\section*{Angular noise of one-axis and two-axis tilt sensing}

A wafer-handling robot turns its blade about a horizontal wrist axis. A two-axis polysilicon accelerometer on the blade measures the tilt. For a small independent noise of standard deviation $\sigma$ on each axis, the root-mean-square (rms) angular errors in radians are, to leading order in $\sigma/g$,
\begin{equation}
\epsilon_1=\frac{\sigma}{g\,|\cos\theta|}\quad(\cos\theta\neq 0),
\qquad
\epsilon_2=\frac{\sigma}{g}.
\label{eq:result}
\end{equation}
Here $\epsilon_1$ belongs to the arcsine of one axis and $\epsilon_2$ to the arctangent of both.

\subsection*{Model and conventions}

The sensing plane is vertical, and the blade rotates within it. The $x$ axis points along the blade, and the $y$ axis is normal to the blade, pointing upward when the blade is level. The tilt $\theta$ is the elevation of the $x$ axis above the horizontal. The sensor reports specific force, which at rest points upward with magnitude $g$. Its projections on the two axes give the readings
\begin{equation}
a_x=g\sin\theta+n_x,\qquad a_y=g\cos\theta+n_y ,
\label{eq:readings}
\end{equation}
where $n_x$ and $n_y$ have zero mean and variance $\sigma^2$, and are independent of each other. The noise $\sigma$ is that of one filtered reading, in units of acceleration. Offsets, gain errors and axis misalignment are zero in this model.

The one-axis estimate for $|\theta|<\pi/2$ is
\begin{equation}
\hat\theta_1=\arcsin\frac{a_x}{g}.
\label{eq:asin}
\end{equation}
A reading with $|a_x|>g$ is clipped to $\pm g$. If the blade is known to be inverted, so that $\pi/2<\theta<3\pi/2$, the estimate is $\pi-\arcsin(a_x/g)$. Since $\sin(\pi-\theta)=\sin\theta$, its error is minus the error of (\ref{eq:asin}) at the tilt $\pi-\theta$. The rms error is therefore the same at $\theta$ and $\pi-\theta$, and it suffices to treat $|\theta|<\pi/2$.

The two-axis estimate $\hat\theta_2$ is the polar angle defined by
\begin{equation}
a_x=\rho\sin\hat\theta_2,\qquad a_y=\rho\cos\hat\theta_2,\qquad \rho>0 .
\label{eq:polar}
\end{equation}
This is the four-quadrant arctangent of $a_x/a_y$. Its error $\hat\theta_2-\theta$ is taken between $-\pi$ and $\pi$.

\subsection*{Derivation 1: linear propagation of the noise}

\paragraph{One axis.}
The derivative of $\arcsin z$ is $1/\sqrt{1-z^2}$. At $z=\sin\theta$ it equals $1/|\cos\theta|$. To first order in the noise,
\begin{equation}
\hat\theta_1-\theta=\frac{n_x}{g\,|\cos\theta|}.
\end{equation}
Squaring and averaging with $\langle n_x^2\rangle=\sigma^2$ gives
\begin{equation}
\epsilon_1^2=\frac{\sigma^2}{g^2\cos^2\theta}.
\end{equation}

\paragraph{Two axes.}
Differentiate (\ref{eq:polar}):
\begin{eqnarray}
da_x&=&\sin\hat\theta_2\,d\rho+\rho\cos\hat\theta_2\,d\hat\theta_2,\\
da_y&=&\cos\hat\theta_2\,d\rho-\rho\sin\hat\theta_2\,d\hat\theta_2 .
\end{eqnarray}
Multiply the first line by $\cos\hat\theta_2$, the second by $-\sin\hat\theta_2$, and add. The terms in $d\rho$ cancel:
\begin{equation}
\rho\,d\hat\theta_2=\cos\hat\theta_2\,da_x-\sin\hat\theta_2\,da_y .
\end{equation}
At the noise-free point $\rho=g$ and $\hat\theta_2=\theta$, so to first order
\begin{equation}
\hat\theta_2-\theta=\frac{n_x\cos\theta-n_y\sin\theta}{g}.
\end{equation}
The numerator is the noise component perpendicular to the measured force. Its mean square contains the cross term $-2\sin\theta\cos\theta\,\langle n_xn_y\rangle$, which vanishes by independence. Hence
\begin{equation}
\epsilon_2^2=\frac{\sigma^2(\cos^2\theta+\sin^2\theta)}{g^2}=\frac{\sigma^2}{g^2}.
\end{equation}
The square roots of the two variances are the errors in (\ref{eq:result}).

\subsection*{Derivation 2: probability density of the estimated angle}

Now let the noise be Gaussian. Instead of linearizing the estimators, transform the density of the readings into that of the angle, then let $s=g/\sigma$ tend to infinity at fixed $\theta$. Write $\Phi$ for the cumulative distribution function of the standard normal distribution.

\paragraph{Two axes.}
Put $r=\rho/\sigma$ and $\delta=\hat\theta_2-\theta$. The area element of the scaled readings is $r\,dr\,d\delta$. The squared distance between the scaled reading and its mean is
\begin{equation}
r^2-2rs\cos\delta+s^2=(r-s\cos\delta)^2+s^2\sin^2\delta .
\end{equation}
The density of the angular error follows by integrating over $r$:
\begin{equation}
p(\delta)=\frac{e^{-s^2\sin^2\delta/2}}{2\pi}\int_0^\infty r\,e^{-(r-s\cos\delta)^2/2}\,dr .
\end{equation}
Split the factor $r$ into $(r-s\cos\delta)+s\cos\delta$. The first part integrates to $e^{-s^2\cos^2\delta/2}$, the second to $s\cos\delta\,\sqrt{2\pi}\,\Phi(s\cos\delta)$. Therefore
\begin{equation}
p(\delta)=\frac{e^{-s^2/2}}{2\pi}+\frac{s\cos\delta}{\sqrt{2\pi}}\,\Phi(s\cos\delta)\,e^{-s^2\sin^2\delta/2}.
\label{eq:density}
\end{equation}
The tilt $\theta$ has dropped out, so the error distribution is the same at every tilt for any $s>0$.

For the width, set $u=s\delta$. At fixed $u$ the density of $u$ tends to
\begin{equation}
\frac{1}{s}\,p\!\left(\frac{u}{s}\right)\longrightarrow\frac{e^{-u^2/2}}{\sqrt{2\pi}},
\end{equation}
a Gaussian of unit variance. The second moment converges too, as the following bounds show. The first term of (\ref{eq:density}) contributes $s^2e^{-s^2/2}\pi^2/3$ to $s^2\langle\delta^2\rangle$, which tends to zero. For $|\delta|>\pi/2$ the second term is negative while $p\geq0$, so the contribution of this range lies between zero and that of the first term. For $|\delta|\leq\pi/2$, the inequality $|\sin\delta|\geq 2|\delta|/\pi$ bounds the second term, divided by $s$, by $e^{-2u^2/\pi^2}/\sqrt{2\pi}$. This bound times $u^2$ is integrable, so dominated convergence gives
\begin{equation}
s^2\langle\delta^2\rangle\longrightarrow 1,
\qquad\mbox{that is}\qquad \epsilon_2=\frac{1}{s}=\frac{\sigma}{g}
\end{equation}
to leading order.

\paragraph{One axis.}
The scaled reading $a_x/\sigma$ is Gaussian with mean $s\sin\theta$ and unit variance. With $a_x/\sigma=s\sin\varphi$, the density of the estimate $\varphi=\hat\theta_1$ inside $|\varphi|<\pi/2$ is
\begin{equation}
q(\varphi)=\frac{s\cos\varphi}{\sqrt{2\pi}}\,
\exp\!\left[-\frac{s^2(\sin\varphi-\sin\theta)^2}{2}\right].
\end{equation}
Set $u=s(\varphi-\theta)$. At fixed $u$, $s(\sin\varphi-\sin\theta)\to u\cos\theta$, and thus
\begin{equation}
\frac{q(\varphi)}{s}\longrightarrow\frac{\cos\theta}{\sqrt{2\pi}}\,e^{-u^2\cos^2\theta/2}.
\end{equation}
This is a Gaussian of variance $1/\cos^2\theta$.

To pass to the second moment, consider the ratio $(\sin\varphi-\sin\theta)/(\varphi-\theta)$, assigned the value $\cos\theta$ at $\varphi=\theta$. It is continuous and positive on the closed interval $|\varphi|\leq\pi/2$, so it has a minimum $m>0$. The scaled density is then at most $e^{-m^2u^2/2}/\sqrt{2\pi}$, which permits dominated convergence. Clipped readings have probability $\Phi[-s(1-\sin\theta)]+\Phi[-s(1+\sin\theta)]$. Their contribution to the scaled second moment is at most $\pi^2s^2$ times this probability and tends to zero. Hence
\begin{equation}
s^2\langle(\hat\theta_1-\theta)^2\rangle\longrightarrow\frac{1}{\cos^2\theta},
\end{equation}
which gives $\epsilon_1=\sigma/(g|\cos\theta|)$ to leading order.

\subsection*{Numbers for a model blade}

Take $g=9.81$ m/s$^2$ and an assumed noise $\sigma=0.01$ m/s$^2$ per axis. Equation (\ref{eq:result}) gives these rms errors for the model:

\begin{center}
\begin{tabular}{ccc}
\hline
Tilt (degrees) & One axis (mrad) & Two axes (mrad)\\
\hline
0 & 1.02 & 1.02\\
30 & 1.18 & 1.02\\
60 & 2.04 & 1.02\\
80 & 5.87 & 1.02\\
\hline
\end{tabular}
\end{center}

Suppose the permitted rms error is $\epsilon_{\mathrm{max}}=2$ mrad. The one-axis estimate meets it for
\begin{equation}
|\theta|\leq\arccos\frac{\sigma}{g\,\epsilon_{\mathrm{max}}},
\end{equation}
which is 59.4 degrees here. The two-axis estimate meets it at every tilt in the sensing plane.

The plot below shows the two rms errors of (\ref{eq:result}) against tilt, with $g=9.81$ m/s$^2$ and $\sigma=0.01$ m/s$^2$ held fixed. They coincide for a level blade; the one-axis error then rises ever more steeply and crosses the permitted 2 mrad at 59.4 degrees, while the two-axis error stays constant below it.

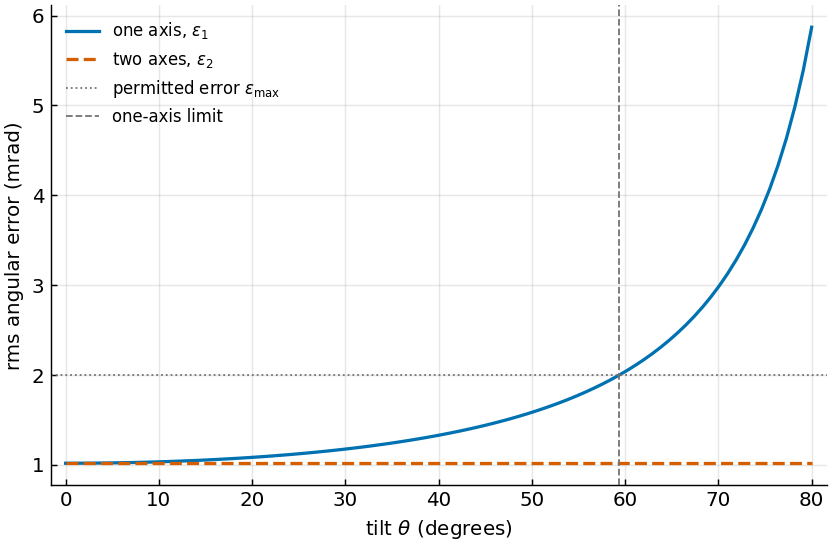

\subsection*{What each route assumes}

Both routes assume a blade at rest, the calibrated readings (\ref{eq:readings}), and rotation in a vertical sensing plane. The one-axis estimate also needs the value of $g$. The two-axis estimate does not, because a common positive factor in both readings leaves the polar angle unchanged.

\textbf{Derivation 1} needs zero means, equal variances and zero correlation between the axes, but no particular shape of the noise distribution. It yields the rms value of the linear error term. For the arcsine with $|\theta|<\pi/2$, the next term is $n_x^2\sin\theta/(2g^2\cos^3\theta)$. At $|n_x|=\sigma$, its magnitude relative to the linear term is
\begin{equation}
\frac{\sigma\,|\sin\theta|}{2g\cos^2\theta}.
\end{equation}
This ratio is 0.017 for the model at 80 degrees, and it diverges as $|\theta|\to\pi/2$. Small noise for one axis therefore means $\sigma/g$ small compared with $\cos^2\theta$.

\textbf{Derivation 2} needs independent Gaussian noise of equal variance. In return it gives the limit of the full rms error, including large errors and clipped readings. It also shows that the two-axis error is independent of tilt before the small-noise limit is taken. For one axis, the limit is taken at a fixed tilt with $\cos\theta\neq0$.

If the sensing plane is instead inclined by a fixed angle $\beta$ from the vertical, with $|\beta|<\pi/2$, the force component in that plane is $g\cos\beta$. Replacing $g$ by this value in either two-axis derivation gives $\epsilon_2=\sigma/(g\cos\beta)$ for the rotation angle within the plane. The error remains uniform during the rotation, but it equals $\sigma/g$ only for $\beta=0$.